The electric field where a doped organic film meets its metal contact can be found by counting boxes. The film here is p-type, with $10^{17}$ acceptors per cm³ and relative permittivity $\varepsilon_r=3.5$. The profile solves the equilibrium Poisson equation at 300 K for a 0.5 V drop, with one sharp acceptor level and the dopants smeared into a smooth density. The dashed outline is the usual depletion approximation for the same drop.

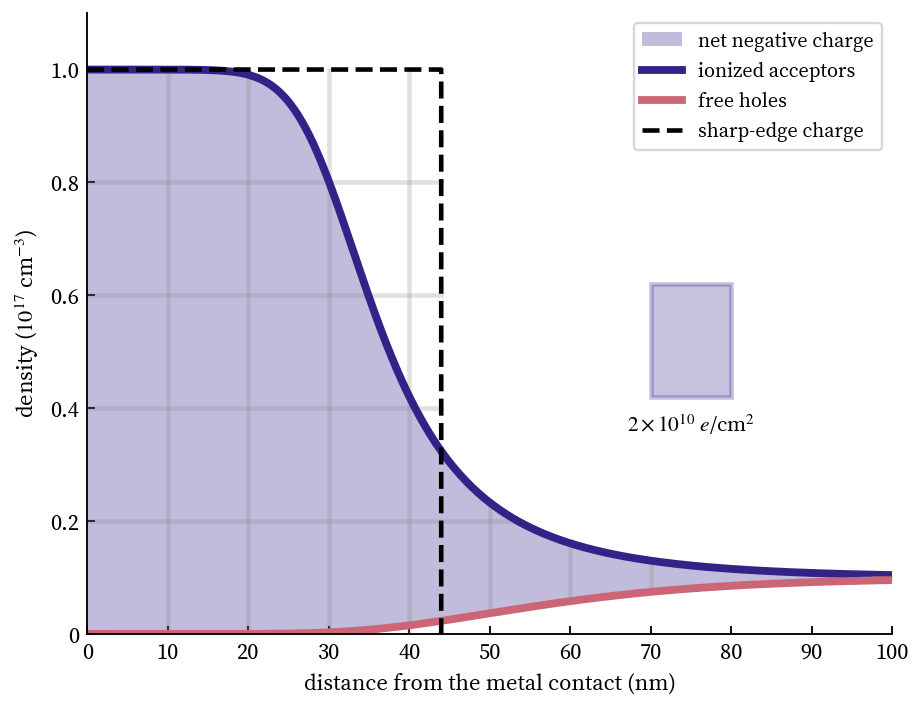

By Gauss's law, the field at the contact is the total shaded charge per area divided by $\varepsilon_r\varepsilon_0$, because the field vanishes deep in the film. The sample box on the right therefore stands for a field of

$$\frac{(1.602\times10^{-19}\ \mathrm{C})(2\times10^{10}\ \mathrm{cm^{-2}})}{3.5\times8.854\times10^{-14}\ \mathrm{F/cm}}=0.0103\ \mathrm{MV/cm}.$$

**Readings.** The dashed edge stands at 44 nm, so its rectangle holds 22 boxes. Two corrections turn it into the real profile:

- The white patch between the dark blue curve and the dashed corner is charge to remove, about 3.5 boxes. The sliver under the salmon curve is negligible.
- The shaded tail to the right of the dashed line is charge to add. Count it, piecing together partial boxes, and call the result $T$.

**Field.** The contact field is

$$F=(22-3.5+T)\times0.0103\ \mathrm{MV/cm}\approx0.21\ \mathrm{MV/cm}.$$

An error of half a box in each region and half a nanometre in the edge combine to about 0.75 box, or $\pm0.01$ MV/cm. This is the average over the contact area; close to an individual dopant the field can be much higher.

**Why the areas don't balance.** The white patch is larger than the tail, so the soft-edged layer holds less charge than the rectangle, although both drop 0.5 V. The reason is leverage. A sheet of charge at depth $x$, paired with its countercharge on the metal, contributes a voltage proportional to $x$. Charge placed deeper buys more voltage, so less of it is needed.

Equal voltage means that the two regions must have equal products of area and mean depth. The white patch is centred near 37 nm, which gives the mean depth of the tail:

$$x_{\rm tail}\approx 37\ \mathrm{nm}\times\frac{3.5}{T}.$$

Your count should put this near 60 nm, with an uncertainty of about 15 nm from half a box in each area. Find that depth on the axis: it should look like a plausible balance point for the shaded tail. If it falls far outside this range, recount $T$ before trusting the field.